An electron bound to a donor 70 Å below an oxide can be pulled to the interface by a gate field. How strongly do the two sites mix? In this two-state model of a silicon-like semiconductor, the first four rows set where the transfer happens, and the last contains the mixing.

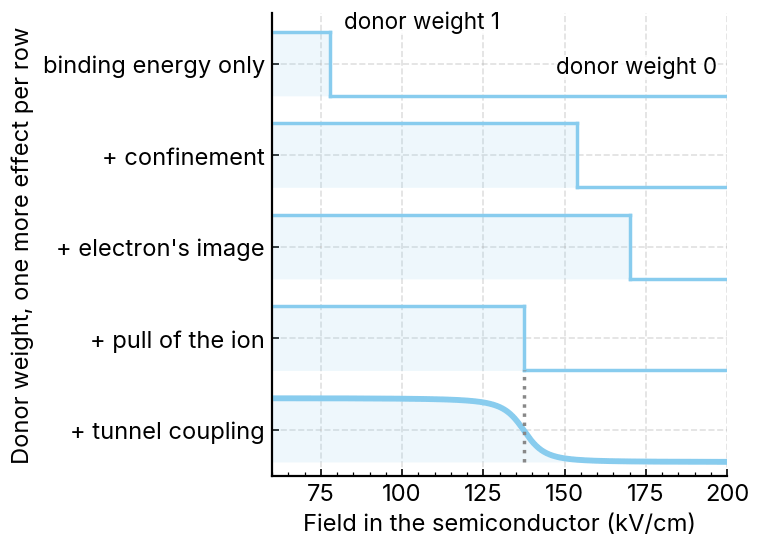

**Position.** The top edge marks where the field's energy gain over 70 Å pays for the binding energy. Confinement at the interface and repulsion by the electron's own image add costs, moving the edge right. The ion left behind still attracts the electron, moving it left. The dotted line carries the resulting balance field down to the last row, where it meets the curve at half height: coupling widens the step without shifting it.

**Width.** On the bottom curve, donor weight falls from 0.85 to 0.15 between about 131 and 144 kV/cm, a span of 13 ± 3 kV/cm. The two charge positions lie 44 Å apart near balance, so each kV/cm shifts their energy difference by 0.44 meV. For two coupled levels, this span equals twice the minimum gap $g$:

$$g \approx \tfrac{1}{2}(13 \pm 3)(0.44)\ \text{meV} \approx 2.9 \pm 0.7\ \text{meV}.$$

The error covers reading only; the model's coupling strength is itself an estimate. At 4 K, $k_BT \approx 0.34$ meV, so further cooling would hardly sharpen this step.

Run time: a run of the calculation behind this took 0.04 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
